\section*{The Stueckelberg propagator and the smooth massless limit}

A vector field of mass $m$ has three polarisation states, and the four-vector that describes the third one grows as $1/m$. We derive a propagator for this field that stays finite as $m\to0$, show that a conserved current emits the third state with an amplitude proportional to $m$, and evaluate the resulting rate for the Lyman $\alpha$ transition of a model hydrogen atom. At each pause marked \textbf{Predict}, work out the next step before reading on.

\subsection*{1. Conventions and premises}

We set $\hbar=c=1$ and use Heaviside--Lorentz units, so that the electron charge $q$ obeys $q^2=4\pi\alpha$, with $\alpha$ the fine-structure constant. The metric is $g_{\mu\nu}=\mathrm{diag}(1,-1,-1,-1)$, repeated indices are summed, and $\Box=\partial_\mu\partial^\mu$. A four-momentum is $k^\mu=(k^0,\mathbf k)$, with $\kappa=|\mathbf k|$ and $\hat{\mathbf k}=\mathbf k/\kappa$. Plane waves are written $e^{-ik\cdot x}$. Boundary conditions are such that total derivatives drop out of the action $S=\int d^4x\,\mathcal L$.

\begin{enumerate}
\item A real vector field $A_\mu$ and a real scalar field $\phi$ have the Stueckelberg Lagrangian
\begin{equation}
\mathcal L=-\tfrac14F_{\mu\nu}F^{\mu\nu}+\tfrac12(mA_\mu-\partial_\mu\phi)(mA^\mu-\partial^\mu\phi)-j^\mu A_\mu ,
\label{eq:L}
\end{equation}
where $F_{\mu\nu}=\partial_\mu A_\nu-\partial_\nu A_\mu$ and $m>0$.
\item The current is conserved, $\partial_\mu j^\mu=0$. It is a prescribed real function up to Section 6, and the current operator of an emitting system from Section 7 on.
\item Correlation functions are defined by the functional integral with weight $e^{iS}$ and Feynman boundary conditions. Each squared mass in a pole denominator therefore carries a term $-i0$, which we leave unwritten.
\item Emission takes place into the vacuum and is calculated to first order in the coupling to the current.
\end{enumerate}

\subsection*{2. A mass term with gauge invariance}

\paragraph{Predict.} Under $A_\mu\to A_\mu+\partial_\mu\chi$, with $\chi(x)$ an arbitrary function, how must $\phi$ change for the action to stay the same?

\paragraph{Answer.} The tensor $F_{\mu\nu}$ is unchanged because partial derivatives commute. The combination $mA_\mu-\partial_\mu\phi$ is unchanged if the two fields transform together:
\begin{equation}
A_\mu\to A_\mu+\partial_\mu\chi,\qquad \phi\to\phi+m\chi .
\label{eq:gauge}
\end{equation}
The source term changes by $-j^\mu\partial_\mu\chi$. Integration by parts turns this into $\chi\,\partial_\mu j^\mu$, which vanishes by premise 2.

For $m>0$ we can form the gauge-invariant field
\begin{equation}
V_\mu=A_\mu-\frac1m\,\partial_\mu\phi .
\label{eq:V}
\end{equation}
It has the same field tensor as $A_\mu$, and the same integration by parts gives $\int d^4x\,j\cdot A=\int d^4x\,j\cdot V$. The action is thus that of the Proca Lagrangian,
\begin{equation}
\mathcal L_{\rm P}=-\tfrac14F_{\mu\nu}F^{\mu\nu}+\tfrac12m^2V_\mu V^\mu-j^\mu V_\mu .
\label{eq:proca}
\end{equation}
The definition \eqref{eq:V} is singular at $m=0$, whereas \eqref{eq:L} is not. Setting $m=0$ in \eqref{eq:L} leaves the Maxwell Lagrangian together with a free massless scalar that does not couple to the current. We therefore quantise in the variables $A_\mu$ and $\phi$.

\subsection*{3. Fixing the gauge}

The action is constant along the directions \eqref{eq:gauge} in field space, so its quadratic form has no inverse until a gauge is fixed. It also mixes the two fields. Expanding the second term of \eqref{eq:L} gives
\begin{equation}
\tfrac12m^2A_\mu A^\mu+\tfrac12\partial_\mu\phi\,\partial^\mu\phi-mA^\mu\partial_\mu\phi ,
\end{equation}
and the last term is equivalent, by parts, to $+m\phi\,\partial\cdot A$.

\paragraph{Predict.} Add the term $-(\partial\cdot A+\lambda\phi)^2/(2\xi)$, with a gauge parameter $0<\xi<\infty$. Which constant $\lambda$ removes the mixing, and what mass does $\phi$ then acquire?

\paragraph{Answer.} The added cross term is $-(\lambda/\xi)\,\phi\,\partial\cdot A$, so the mixing cancels for $\lambda=\xi m$. The gauge-fixing term is
\begin{equation}
\mathcal L_{\rm gf}=-\frac{G^2}{2\xi},\qquad G=\partial\cdot A+\xi m\phi .
\end{equation}
By the Faddeev--Popov theorem, this term leaves the correlation functions of gauge-invariant quantities unchanged, provided the determinant of $\delta G/\delta\chi$ is included in the integral. Under \eqref{eq:gauge}, $G$ changes by $(\Box+\xi m^2)\chi$. This operator contains no field, so its determinant is a constant and cancels from normalised correlation functions.

The sum of $\mathcal L$ and $\mathcal L_{\rm gf}$ now separates into two independent parts:
\begin{equation}
\mathcal L_A=-\tfrac14F_{\mu\nu}F^{\mu\nu}+\tfrac12m^2A_\mu A^\mu-\frac{(\partial\cdot A)^2}{2\xi}-j^\mu A_\mu ,
\label{eq:LA}
\end{equation}
\begin{equation}
\mathcal L_\phi=\tfrac12\partial_\mu\phi\,\partial^\mu\phi-\tfrac12\xi m^2\phi^2 .
\end{equation}
The scalar is a free field of squared mass $\xi m^2$, and the mixed correlation function of $A_\mu$ and $\phi$ vanishes.

\subsection*{4. Inverting the quadratic form}

A Gaussian integral with weight $e^{iS}$ and quadratic action $S=\frac12\int\Phi K\Phi$ has the two-point function $iK^{-1}$. For the scalar, the kernel in momentum space is $k^2-\xi m^2$, so its propagator is
\begin{equation}
\Delta(k)=\frac{i}{k^2-\xi m^2}.
\label{eq:Delta}
\end{equation}
For the vector field we define the propagator by
\begin{equation}
\langle A_\mu(x)A_\nu(y)\rangle=\int\frac{d^4k}{(2\pi)^4}\,D_{\mu\nu}(k)\,e^{-ik\cdot(x-y)} ,
\end{equation}
with the average taken at $j=0$. Integration by parts turns the first term of \eqref{eq:LA} into $\frac12A_\mu(g^{\mu\nu}\Box-\partial^\mu\partial^\nu)A_\nu$ and the third into $A_\mu\partial^\mu\partial^\nu A_\nu/(2\xi)$. Adding the mass term and replacing $\partial_\mu$ by $-ik_\mu$ gives
\begin{equation}
K^{\mu\nu}=-(k^2-m^2)\,g^{\mu\nu}+\Bigl(1-\frac1\xi\Bigr)k^\mu k^\nu ,\qquad K^{\mu\nu}D_{\nu\rho}=i\delta^\mu_\rho .
\label{eq:K}
\end{equation}

\paragraph{Predict.} What are the eigenvalues of $K$ on vectors orthogonal to $k$ and on $k$ itself? Where will the poles of $D$ lie?

\paragraph{Answer.} For $k^2\neq0$ introduce
\begin{equation}
Q_{\mu\nu}=\frac{k_\mu k_\nu}{k^2},\qquad P_{\mu\nu}=g_{\mu\nu}-Q_{\mu\nu}.
\end{equation}
As linear maps they obey $P^2=P$, $Q^2=Q$, $PQ=0$ and $P+Q=1$, so they are complementary projectors. On a vector orthogonal to $k$ the second term of $K$ gives zero, and the eigenvalue is $-(k^2-m^2)$. On $k$ itself the eigenvalue is $-(k^2-m^2)+(1-1/\xi)k^2=-(k^2-\xi m^2)/\xi$. Inverting each eigenvalue gives
\begin{equation}
D_{\mu\nu}=-i\left[\frac{P_{\mu\nu}}{k^2-m^2}+\frac{\xi\,Q_{\mu\nu}}{k^2-\xi m^2}\right].
\end{equation}
When $P=g-Q$ is inserted, the coefficient of $Q_{\mu\nu}$ in the bracket becomes
\begin{equation}
\frac{\xi}{k^2-\xi m^2}-\frac1{k^2-m^2}=-\frac{(1-\xi)\,k^2}{(k^2-m^2)(k^2-\xi m^2)} .
\end{equation}
The factor $k^2$ cancels the denominator of $Q_{\mu\nu}$, so the projectors leave no pole at $k^2=0$. The result is the Stueckelberg propagator,
\begin{equation}
\boxed{D_{\mu\nu}(k)=\frac{-i}{k^2-m^2}\left[g_{\mu\nu}-(1-\xi)\frac{k_\mu k_\nu}{k^2-\xi m^2}\right]}
\label{eq:D}
\end{equation}
with poles at $k^2=m^2$ and $k^2=\xi m^2$. For $\xi=1$ it reduces to $-ig_{\mu\nu}/(k^2-m^2)$.

\subsection*{5. Two limits and the gauge-dependent pole}

\paragraph{Predict.} Take $m\to0$ in \eqref{eq:D} at fixed $\xi$. Then start again and take $\xi\to\infty$ first. Does the massless limit exist in both cases?

\paragraph{Answer.} At fixed finite $\xi$ and fixed $k$ with $k^2\neq0$, both denominators tend to $k^2$:
\begin{equation}
\lim_{m\to0}D_{\mu\nu}=\frac{-i}{k^2}\left[g_{\mu\nu}-(1-\xi)\frac{k_\mu k_\nu}{k^2}\right].
\label{eq:D0}
\end{equation}
This is finite, and it solves \eqref{eq:K} at $m=0$, so it is the Maxwell propagator in the covariant gauge with parameter $\xi$. If instead $\xi\to\infty$ at fixed $m$, then $(1-\xi)/(k^2-\xi m^2)\to1/m^2$, and $D_{\mu\nu}$ tends to the Proca propagator
\begin{equation}
D^{\rm P}_{\mu\nu}=\frac{-i}{k^2-m^2}\left[g_{\mu\nu}-\frac{k_\mu k_\nu}{m^2}\right],
\label{eq:DP}
\end{equation}
whose second term diverges as $m\to0$. The finite limit \eqref{eq:D0} is thus obtained by holding $\xi$ fixed and finite as $m\to0$.

\paragraph{Predict.} The position of the pole at $k^2=\xi m^2$ depends on a parameter that we chose freely. What removes this pole from the propagator of $V_\mu$, and what removes it from the interaction between currents?

\paragraph{Answer.} The partial-fraction identity
\begin{equation}
\frac{1-\xi}{(k^2-m^2)(k^2-\xi m^2)}=\frac1{m^2}\left[\frac1{k^2-m^2}-\frac1{k^2-\xi m^2}\right]
\end{equation}
splits \eqref{eq:D} into
\begin{equation}
D_{\mu\nu}=D^{\rm P}_{\mu\nu}-\frac{k_\mu k_\nu}{m^2}\,\Delta(k).
\label{eq:split}
\end{equation}
Each term on the right grows as $1/m^2$, and their difference stays finite. The propagator of $V_\mu$ follows from \eqref{eq:V}. The two derivatives acting on the scalar propagator \eqref{eq:Delta} supply $(-ik_\mu)(ik_\nu)=k_\mu k_\nu$, so it equals $D_{\mu\nu}+k_\mu k_\nu\Delta/m^2$. By \eqref{eq:split} this is $D^{\rm P}_{\mu\nu}$ for every $\xi$: the scalar cancels the gauge-dependent pole.

For the interaction between currents, write $\tilde j^\mu(k)=\int d^4x\,e^{ik\cdot x}j^\mu(x)$. Conservation reads $k_\mu\tilde j^\mu=0$ and removes the whole $k_\mu k_\nu$ term. Completing the square in the functional integral $Z[j]$ gives
\begin{equation}
\ln\frac{Z[j]}{Z[0]}=-\frac12\int\frac{d^4k}{(2\pi)^4}\,\tilde j^{\mu*}D_{\mu\nu}\tilde j^\nu
=\frac i2\int\frac{d^4k}{(2\pi)^4}\,\frac{\tilde j^*\cdot\tilde j}{k^2-m^2},
\label{eq:Z}
\end{equation}
which contains neither $\xi$ nor an inverse power of $m$.

For static charges present during a long time $T$, the left side equals $-iET$, with $E$ their energy. On the right side $k^0=0$, so the denominator is $-(\kappa^2+m^2)$. The cross term between point charges $q_1$ and $q_2$ at separation $\mathbf r$ is the energy
\begin{equation}
U(r)=q_1q_2\int\frac{d^3k}{(2\pi)^3}\,\frac{e^{i\mathbf k\cdot\mathbf r}}{\kappa^2+m^2}=\frac{q_1q_2}{4\pi r}\,e^{-mr},
\label{eq:yukawa}
\end{equation}
which tends to the Coulomb energy at each fixed $r$ as $m\to0$.

\subsection*{6. The three polarisation states}

Without a source, \eqref{eq:proca} gives the field equation $\partial_\mu F^{\mu\nu}+m^2V^\nu=0$. Its divergence is $m^2\,\partial\cdot V=0$, because $F^{\mu\nu}$ is antisymmetric. Hence $\partial\cdot V=0$ and $(\Box+m^2)V^\nu=0$. A plane wave $\epsilon^\mu e^{-ik\cdot x}$ of positive frequency therefore has
\begin{equation}
k^0=\omega=\sqrt{\kappa^2+m^2},\qquad k\cdot\epsilon=0 .
\end{equation}
The constraint leaves three independent vectors, which we choose real and normalise to $\epsilon\cdot\epsilon=-1$. Two are transverse: $\epsilon_{1,2}^\mu=(0,\mathbf e_{1,2})$, with $\mathbf e_1$ and $\mathbf e_2$ orthonormal and perpendicular to $\mathbf k$.

\paragraph{Predict.} Find the third vector in the form $(u,v\hat{\mathbf k})$ with $v>0$. How does it behave as $m\to0$?

\paragraph{Answer.} Orthogonality to $k$ requires $\omega u=\kappa v$, and normalisation requires $v^2-u^2=1$. Together they give $v^2m^2/\omega^2=1$, so the longitudinal vector is
\begin{equation}
\epsilon_L^\mu=\frac1m\,\bigl(\kappa,\ \omega\hat{\mathbf k}\bigr).
\label{eq:eL}
\end{equation}
Its time part and its space part both grow as $1/m$ at fixed $\omega$. The three polarisation vectors and the unit timelike vector $k^\mu/m$ form an orthonormal basis of Minkowski space, whose completeness relation is
\begin{equation}
\sum_{\sigma=1,2,L}\epsilon_\sigma^\mu\epsilon_\sigma^\nu=-g^{\mu\nu}+\frac{k^\mu k^\nu}{m^2}.
\label{eq:complete}
\end{equation}
Comparison with \eqref{eq:DP} shows that, at the pole $k^2=m^2$, the numerator of the propagator of $V_\mu$ is $i$ times this sum. For $x^0>0$, closing the $k^0$ contour in the lower half-plane gives
\begin{equation}
\langle V^\mu(x)V^\nu(0)\rangle=\int\frac{d^3k}{(2\pi)^3\,2\omega}\sum_\sigma\epsilon_\sigma^\mu\epsilon_\sigma^\nu\,e^{-ik\cdot x}.
\end{equation}
This is the vacuum expectation value produced by the field operator
\begin{equation}
V^\mu(x)=\sum_\sigma\int\frac{d^3k}{(2\pi)^3\sqrt{2\omega}}\,\epsilon_\sigma^\mu\left[a_\sigma(\mathbf k)\,e^{-ik\cdot x}+a_\sigma^\dagger(\mathbf k)\,e^{ik\cdot x}\right]
\label{eq:modes}
\end{equation}
with $[a_\sigma(\mathbf k),a_{\sigma'}^\dagger(\mathbf k')]=(2\pi)^3\delta_{\sigma\sigma'}\delta^3(\mathbf k-\mathbf k')$. The propagator has thus fixed the normalisation of all three kinds of quanta.

\subsection*{7. Emission by a conserved current}

Let a system pass from a stationary state $i$ to a stationary state $f$, releasing the energy $\omega_0=E_i-E_f>m$. Define the transition current and its spatial Fourier transform by
\begin{equation}
\langle f|j^\mu(x)|i\rangle=j^\mu_{fi}(\mathbf x)\,e^{-i\omega_0t},\qquad
J^\mu(\mathbf k)=\int d^3x\,e^{-i\mathbf k\cdot\mathbf x}j^\mu_{fi}(\mathbf x).
\end{equation}
The first-order amplitude is the matrix element of $-i\int d^4x\,j\cdot V$. The creation part of \eqref{eq:modes} and the time integral make it $-2\pi i\,\delta(\omega-\omega_0)\,\epsilon_\sigma\cdot J/\sqrt{2\omega}$. Fermi's golden rule, with $d^3k=\kappa\,\omega\,d\omega\,d\Omega$, then gives the rate
\begin{equation}
\Gamma_\sigma=\int\frac{d^3k}{(2\pi)^3}\,2\pi\delta(\omega-\omega_0)\,\frac{|\epsilon_\sigma\cdot J|^2}{2\omega}
=\frac{\kappa}{8\pi^2}\int d\Omega\,|\epsilon_\sigma\cdot J|^2 .
\label{eq:golden}
\end{equation}
From here on $\omega=\omega_0$ and $\kappa=\sqrt{\omega^2-m^2}$. We split the spatial current into $J_\parallel=\hat{\mathbf k}\cdot\mathbf J$ and $\mathbf J_\perp=\mathbf J-J_\parallel\hat{\mathbf k}$.

\paragraph{Predict.} The vector \eqref{eq:eL} is of order $1/m$. Use current conservation to eliminate $J^0$, and find the power of $m$ in $\epsilon_L\cdot J$.

\paragraph{Answer.} Conservation of the transition current reads $-i\omega j^0_{fi}+\nabla\cdot\mathbf j_{fi}=0$. In the Fourier transform $\nabla$ becomes $i\mathbf k$, so
\begin{equation}
k\cdot J=\omega J^0-\kappa J_\parallel=0 .
\label{eq:cons}
\end{equation}
For any four-vector $J$, conserved or not, we have $J^0=(k\cdot J+\kappa J_\parallel)/\omega$. Inserting this and using $\kappa^2-\omega^2=-m^2$ gives
\begin{equation}
\epsilon_L\cdot J=\frac{\kappa J^0-\omega J_\parallel}{m}=\frac{\kappa}{m\omega}\,k\cdot J-\frac m\omega\,J_\parallel .
\label{eq:general}
\end{equation}
The part that grows as $1/m$ is proportional to $k\cdot J$. For a conserved current it vanishes, leaving
\begin{equation}
\boxed{\epsilon_L\cdot J=-\frac m\omega\,J_\parallel}
\label{eq:amp}
\end{equation}
where the sign belongs to the choice $v>0$ made in \eqref{eq:eL}.

The transverse amplitudes are $-\mathbf e_{1,2}\cdot\mathbf J$, and their squared moduli add up to $|\mathbf J_\perp|^2$. With $\Gamma_T=\Gamma_1+\Gamma_2$, the golden rule \eqref{eq:golden} becomes
\begin{equation}
\Gamma_T=\frac{\kappa}{8\pi^2}\int d\Omega\,|\mathbf J_\perp|^2,\qquad
\Gamma_L=\frac{m^2}{\omega^2}\,\frac{\kappa}{8\pi^2}\int d\Omega\,|J_\parallel|^2 .
\label{eq:rates}
\end{equation}

\paragraph{Predict.} The numerator in \eqref{eq:Z} is a plain scalar product of currents, with no polarisation vectors. Where in the product $J^*\cdot J$ is the longitudinal state?

\paragraph{Answer.} By \eqref{eq:cons}, $|J^0|^2=(\kappa^2/\omega^2)|J_\parallel|^2$, and therefore
\begin{equation}
-J^*\cdot J=|\mathbf J_\perp|^2+|J_\parallel|^2-|J^0|^2=|\mathbf J_\perp|^2+\frac{m^2}{\omega^2}\,|J_\parallel|^2 .
\end{equation}
The longitudinal state is the remainder of the cancellation between the parallel and time components. The right side is the sum of the three squared amplitudes, as \eqref{eq:complete} requires.

To take the massless limit, hold $\omega$ and the transition current fixed, and suppose that $C=\int d^3x\,|\mathbf j_{fi}|$ is finite. Then $|J_\parallel|\le C$, and \eqref{eq:rates} gives
\begin{equation}
\Gamma_L\le\frac{\kappa\,C^2}{2\pi}\,\frac{m^2}{\omega^2}\longrightarrow0\qquad(m\to0).
\end{equation}
The same condition makes $\mathbf J$ continuous in $\mathbf k$. Hence $\Gamma_T$ tends to its value at $\kappa=\omega$, which is the golden-rule rate for the two polarisations of a massless photon. Under premises 1 to 4 and this condition, the total emission rate has a smooth massless limit.

\subsection*{8. The Lyman $\alpha$ transition}

Our model atom is a spinless nonrelativistic electron of mass $m_e$ in the Coulomb potential $-\alpha/r$ of a fixed point nucleus. The potential that follows from \eqref{eq:yukawa} exceeds this one by
\begin{equation}
\frac{\alpha\,(1-e^{-mr})}{r}=\alpha\int_0^m d\mu\,e^{-\mu r},
\end{equation}
which lies between $0$ and $\alpha m$. By the variational principle, it would raise the lowest $s$ level and the lowest $p$ level each by an amount in that interval, and so change their difference by at most $\alpha m$. We take both the energies and the wave functions from the Coulomb problem.

With the Bohr radius $a=1/(\alpha m_e)$, the final $1s$ state, the initial $2p$ state and the transition energy are
\begin{equation}
\psi_f=\frac{e^{-r/a}}{\sqrt{\pi a^3}},\qquad
\psi_i=\frac{z\,e^{-r/2a}}{\sqrt{32\pi a^5}},\qquad
\omega=\frac{3}{8m_ea^2}=\frac38\alpha^2m_e .
\end{equation}
Rotational invariance makes the rates integrated over directions equal for the three $2p$ sublevels, so this one suffices. The fixed nucleus adds nothing to the transition current, since the two states are orthogonal. To first order in $q$, and for these real wave functions,
\begin{equation}
j^0_{fi}=q\,\psi_f\psi_i,\qquad
\mathbf j_{fi}=\frac{q}{2im_e}\bigl(\psi_f\nabla\psi_i-\psi_i\nabla\psi_f\bigr).
\end{equation}

\paragraph{Predict.} Is this current conserved, so that \eqref{eq:amp} applies?

\paragraph{Answer.} Its divergence contains $\psi_f\nabla^2\psi_i-\psi_i\nabla^2\psi_f$. Both states obey the Schr\"odinger equation with the same potential, so this combination equals $-2m_e\omega\,\psi_f\psi_i$. Thus $\nabla\cdot\mathbf j_{fi}=i\omega j^0_{fi}$, which is the conservation law.

To evaluate the current, set $b=3/(2a)$ and $N=1/(4\sqrt2\,\pi a^4)$, so that $\psi_f\psi_i=Nz\,e^{-br}$. Carrying out the gradients gives
\begin{equation}
\mathbf j_{fi}=\frac{qN}{2im_e}\Bigl(\hat{\mathbf z}+\frac{z\,\hat{\mathbf r}}{2a}\Bigr)e^{-br}
=\frac{qN}{6im_e}\Bigl[4\hat{\mathbf z}\,e^{-br}-\nabla\bigl(z\,e^{-br}\bigr)\Bigr],
\label{eq:jfi}
\end{equation}
where the second form uses $\nabla(z\,e^{-br})=(\hat{\mathbf z}-bz\,\hat{\mathbf r})e^{-br}$. Two Fourier transforms are needed. With $s=\kappa^2/b^2$, the first is
\begin{equation}
\int d^3x\,e^{-i\mathbf k\cdot\mathbf x}e^{-br}=\frac{4\pi}{\kappa}\int_0^\infty dr\,r\,e^{-br}\sin\kappa r=\frac{8\pi}{b^3(1+s)^2}.
\end{equation}
Applying $i\,\partial/\partial k_z$ brings down a factor $z$ and gives the second,
\begin{equation}
\int d^3x\,e^{-i\mathbf k\cdot\mathbf x}\,z\,e^{-br}=-\frac{32\pi i\,\kappa\cos\theta}{b^5(1+s)^3},
\end{equation}
where $\theta$ is the angle between $\mathbf k$ and the $z$ axis. The constants combine into the dipole matrix element
\begin{equation}
d=\int d^3x\,\psi_f\,z\,\psi_i=\frac{4\pi N}{3}\int_0^\infty dr\,r^4e^{-br}=\frac{32\pi N}{b^5}=\frac{2^7\sqrt2}{3^5}\,a .
\end{equation}
Transforming $j^0_{fi}$ and \eqref{eq:jfi}, and noting that $b^2/(6m_e)=\omega$, we obtain
\begin{equation}
J^0=-\frac{iqd\,\kappa\cos\theta}{(1+s)^3},\qquad
\mathbf J=-iq\omega d\left[\frac{\hat{\mathbf z}}{(1+s)^2}-\frac{s\cos\theta\;\hat{\mathbf k}}{(1+s)^3}\right].
\end{equation}
Projection along and across $\hat{\mathbf k}$ gives
\begin{equation}
J_\parallel=-\frac{iq\omega d\cos\theta}{(1+s)^3},\qquad
|\mathbf J_\perp|^2=\frac{q^2\omega^2d^2\sin^2\theta}{(1+s)^4},
\end{equation}
and these components satisfy \eqref{eq:cons}.

\paragraph{Predict.} Which numerical factor multiplies $(m/\omega)^2$ in the ratio $\Gamma_L/\Gamma_T$?

\paragraph{Answer.} Longitudinal emission follows $\cos^2\theta$, whose integral over directions is $4\pi/3$. Transverse emission follows $\sin^2\theta$, whose integral is $8\pi/3$. The angles therefore supply a factor $1/2$. Inserting the components into \eqref{eq:rates}, with $q^2=4\pi\alpha$, gives
\begin{equation}
\Gamma_T=\frac{4\alpha\,\kappa\,\omega^2d^2}{3(1+s)^4},\qquad
\Gamma_L=\frac{2\alpha\,\kappa\,m^2d^2}{3(1+s)^6},\qquad
\frac{\Gamma_L}{\Gamma_T}=\frac{m^2}{2\omega^2(1+s)^2},
\label{eq:final}
\end{equation}
where $s=(\alpha^2/16)(1-m^2/\omega^2)$. These formulas hold for the model atom under premises 1 to 4, for $0<m<\omega$. As $m\to0$, the longitudinal rate vanishes as $m^2$ and
\begin{equation}
\Gamma_T\to\Bigl(\frac23\Bigr)^8\frac{\alpha^5m_e}{(1+\alpha^2/16)^4}.
\end{equation}

\subsection*{9. Numerical illustration}

Give the vector field an assumed rest energy $m=10^{-18}$~eV; the results that follow belong to the model with this parameter. To restore units in the rates \eqref{eq:final}, read $m$, $\omega$ and $\kappa$ as energies and divide by $\hbar^3c^2$. With $\alpha=0.0072974$ and an electron rest energy of $5.1100 \times 10^{5}$~eV, the model atom has
\begin{equation}
\omega=10.20\ \mathrm{eV},\qquad a=0.0529\ \mathrm{nm},\qquad d=0.0394\ \mathrm{nm}.
\end{equation}
The form-factor parameter is $s=3.33 \times 10^{-6}$. The bound of Section 8 on the change in transition energy is $\alpha m=7.30 \times 10^{-21}$~eV.

\paragraph{Predict.} The factor in the amplitude \eqref{eq:amp} is $m/\omega=9.80 \times 10^{-20}$. Estimate the fraction of $2p$ decays that produce a longitudinal quantum.

\paragraph{Answer.} Equation \eqref{eq:final} gives the rates
\begin{equation}
\Gamma_T=6.27 \times 10^{8}\ \mathrm{s^{-1}},\qquad \Gamma_L=3.01 \times 10^{-30}\ \mathrm{s^{-1}},
\end{equation}
and the longitudinal branching fraction
\begin{equation}
B_L=\frac{\Gamma_L}{\Gamma_T+\Gamma_L}=4.80 \times 10^{-39},
\end{equation}
which agrees with $\frac12(m/\omega)^2$ to the figures shown. On average, the model atom emits one longitudinal quantum in $2.08 \times 10^{38}$ Lyman $\alpha$ decays.

The plot below shows the two rates \eqref{eq:final} on logarithmic axes for rest energies $m$ far above the assumed one, with $\omega=10.20$~eV and the Coulomb wave functions held fixed. As $m$ decreases, $\Gamma_T$ levels off at the rate for a massless photon, while $\Gamma_L$ falls as $m^2$. The rates are comparable only near the threshold $m=\omega$, where their ratio $\Gamma_L/\Gamma_T$ tends to $1/2$ and both vanish with the momentum $\kappa$.

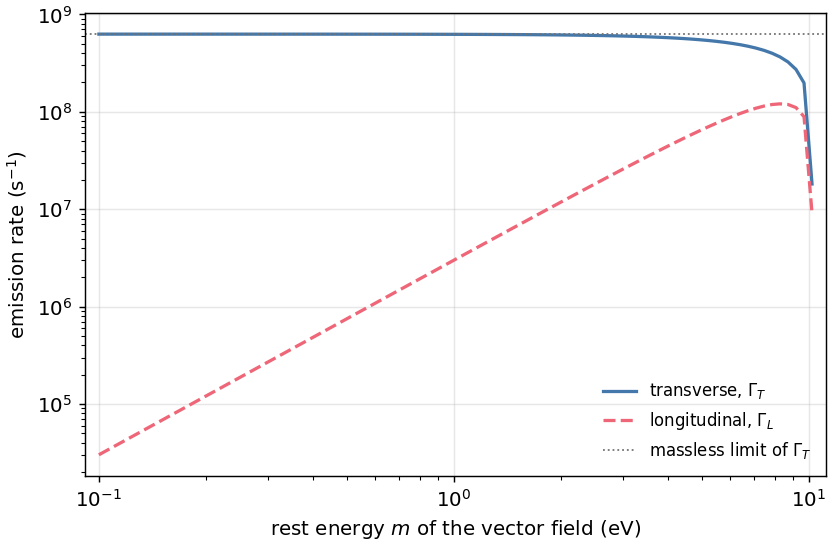

